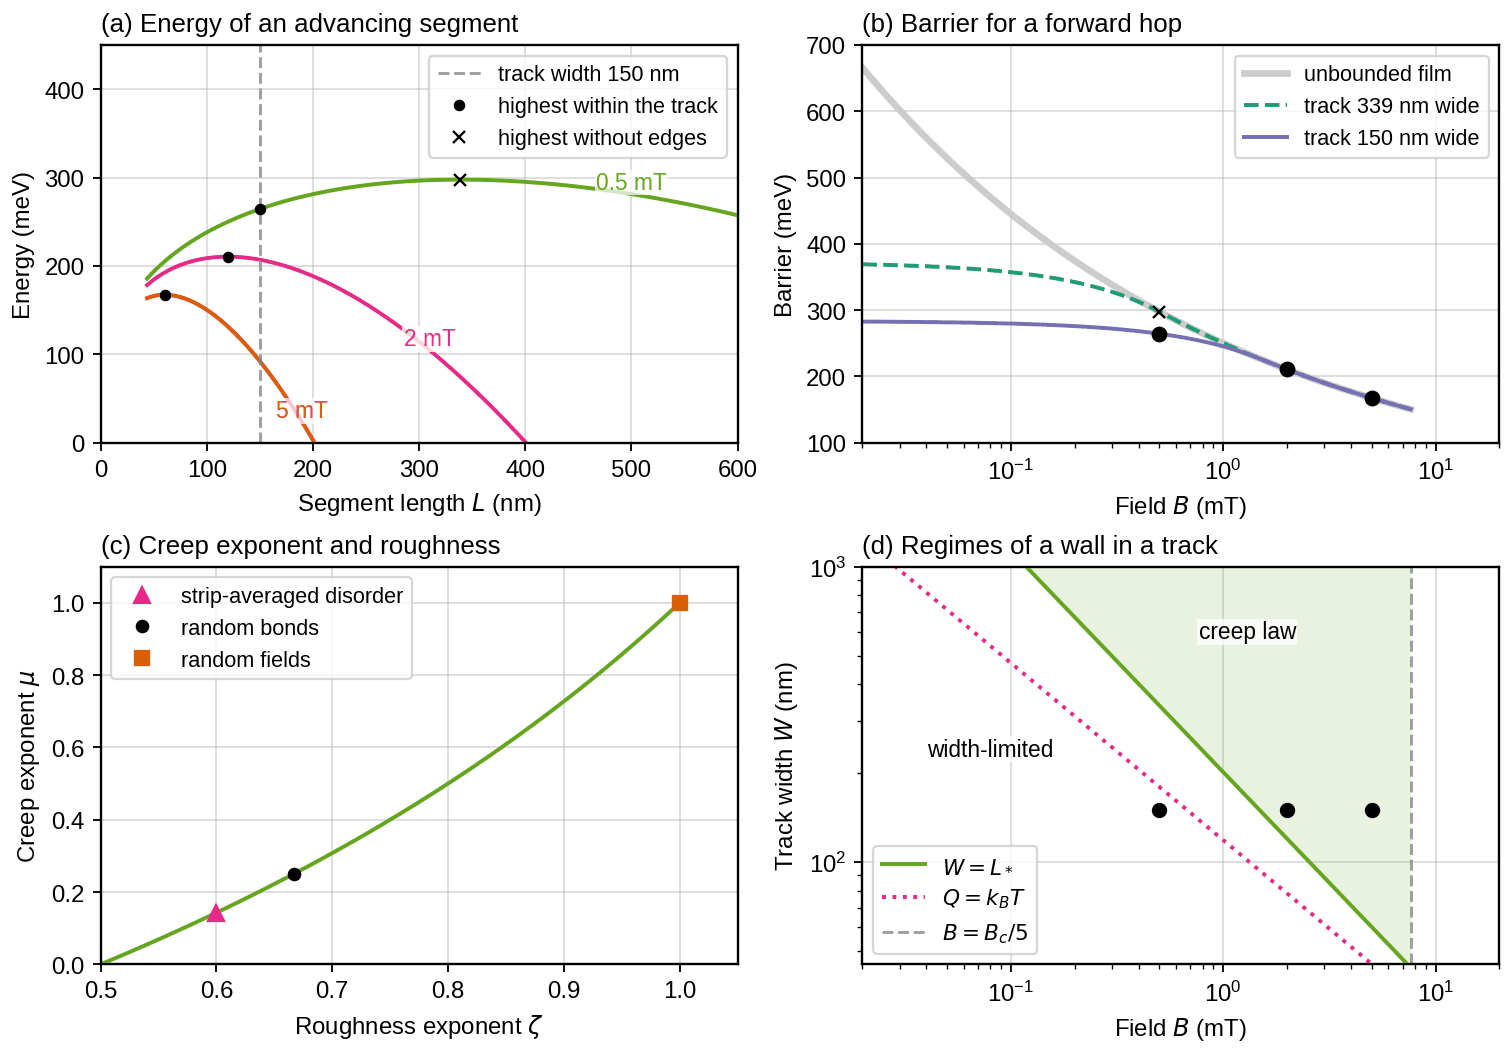

**Prediction: double the disorder and keep everything else.** The curves come from a scaling model of a domain wall in a 0.6 nm thick magnetic film, with rough parameters typical of Pt/Co/Pt. Its grains, of size $\xi$, differ in wall energy by a relative rms spread $s=0.20$. What would the figure look like for $s=0.40$?

Start with the magenta curve in panel (a). It is a pinning energy, growing as $L^{1/3}$, minus the work done by the field, growing as $L^{5/3}$. The method takes the highest point of this difference as the barrier, but searches only up to the track width. Disorder therefore acts by rescaling the two terms.

A segment of length $L$ advances by $u=\xi(L/L_c)^{2/3}$, where $L_c\propto s^{-2/3}$ is the shortest length that bends to follow the disorder. Doubling $s$ thus multiplies $u$ by $2^{4/9}=1.36$ at fixed $L$. The field work is proportional to $u$ and grows by the same factor. The pinning energy scales as $u^2/L$ and grows by $1.36^2=1.85$.

Pinning gains more, so the maximum moves to longer segments. The two terms differ by a factor $L^{4/3}$, so its position shifts by $1.36^{3/4}=1.26$. Its height grows by $1.85\times1.26^{1/3}=2.0$.

Now read the length beneath the black dot on the magenta curve and multiply it by 1.26. **I predict that this dot will land almost exactly on the dashed line.** At 2 mT, the 150 nm track would be just wide enough for the segment that sets the barrier.

The other panels should follow:

- **Panel (b):** The grey curve doubles in height at every field, so it leaves the top of the frame at the field where it now passes 350 meV. The low-field plateau of the solid 150 nm curve rises by only 1.85, because there the length is fixed by the track and cannot grow. The solid curve separates from the grey one near 2 mT.
- **Panel (c):** Nothing moves. The strength of the disorder sets the size of the barrier, while the roughness exponent sets its power law in the field.
- **Panel (d):** The solid green line rises by 1.26 with its slope unchanged, and the middle dot ends up on it. The dotted line, where the field work $Q$ on a track-wide segment equals $k_BT$, moves *down*: $Q$ has grown by 1.36 and varies as $W^{5/3}$, so the required width falls by $1.36^{3/5}=1.20$. The gap between the two lines widens. The dashed upper limit, proportional to $s^{4/3}$, moves right by a factor of 2.5, almost to the edge of the frame.

The model drops factors of order one, so in a real track the crossover need not fall at 2 mT. Within the model, the relative shifts do not depend on constant factors of that kind.